# Spreading a doped layer deeper

A thin layer at the surface of a semiconductor holds a fixed number of donor atoms per square centimetre, each giving one free electron. In a model with mobilities close to those of nitrogen-doped silicon carbide, this layer is spread evenly to greater and greater depths. The crystal beneath contains acceptors, each of which removes one electron. Sheet resistance is the resistance of a square patch with current flowing along the surface.

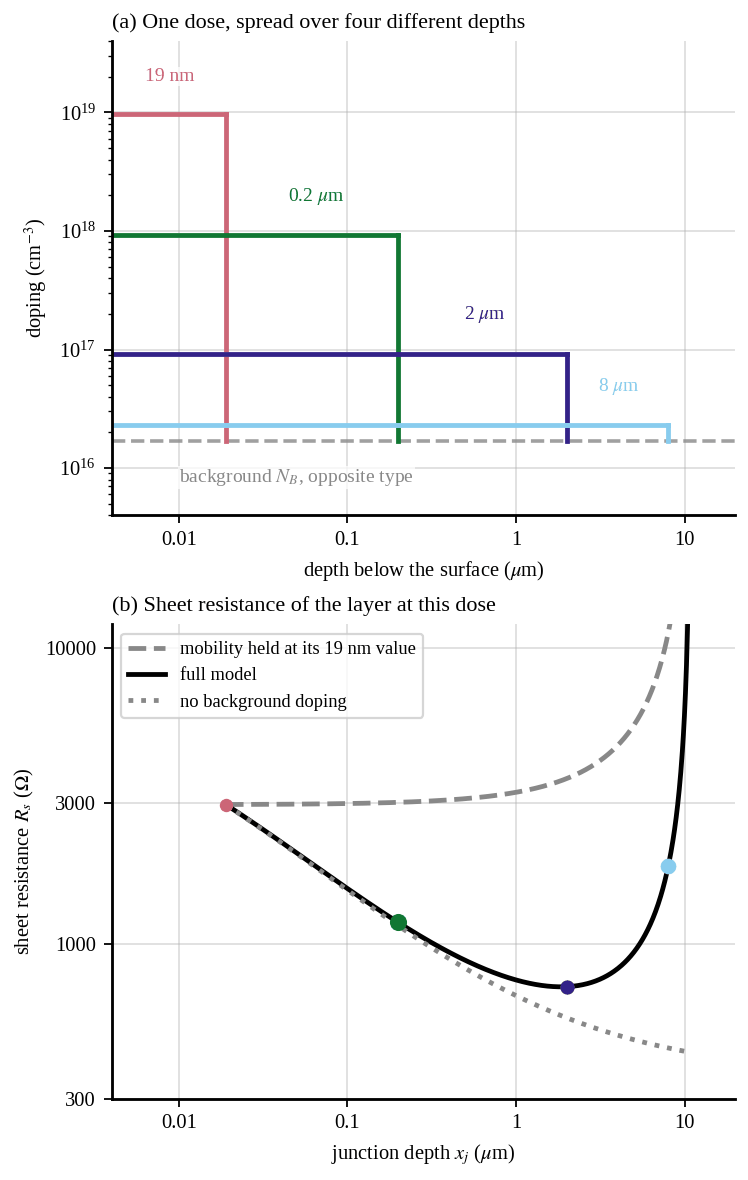

**Leilani:** Follow the black curve in (b) from the pink dot to the dark blue one. The layer gets thicker, so the current has more room. A thicker wire resists less.

**Emeka:** A thicker wire contains more electrons. This layer doesn't. I say each electron moves more easily.

**Leilani:** How would you tell the two apart?

**Emeka:** With the grey dashed curve in (b). Its layer thickens just as much, but the mobility, the drift speed per unit of field, is frozen. Find me a place where it goes down.

**Leilani:** There isn't one. So room alone gains nothing: the electrons are only diluted. Then the fall comes from mobility, because charged dopants deflect electrons less when they are sparse?

**Emeka:** Yes. Now spread the layer on to 8 μm. In (a), its doping is about $2.3\times10^{16}$ cm⁻³, against a background of $1.7\times10^{16}$.

**Leilani:** That leaves $0.6/2.3$, about a quarter of the electrons. It should conduct worse than the 19 nm layer.

**Emeka:** Compare their dots.

**Leilani:** The pale blue one is lower! Its resistance is about 0.6 of the pink one's, with 0.26 of the electrons. So the mobility has grown by $1/(0.6\times0.26)$, roughly six times.

**Emeka:** And if we keep spreading?

**Leilani:** The pale blue line in (a) sinks to the background. Doping times depth stays fixed, so they meet at $8\times2.3/1.7\approx11$ μm. No free electrons are left to carry current, however mobile they might be. That's the wall the black curve is climbing.

Run time: the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
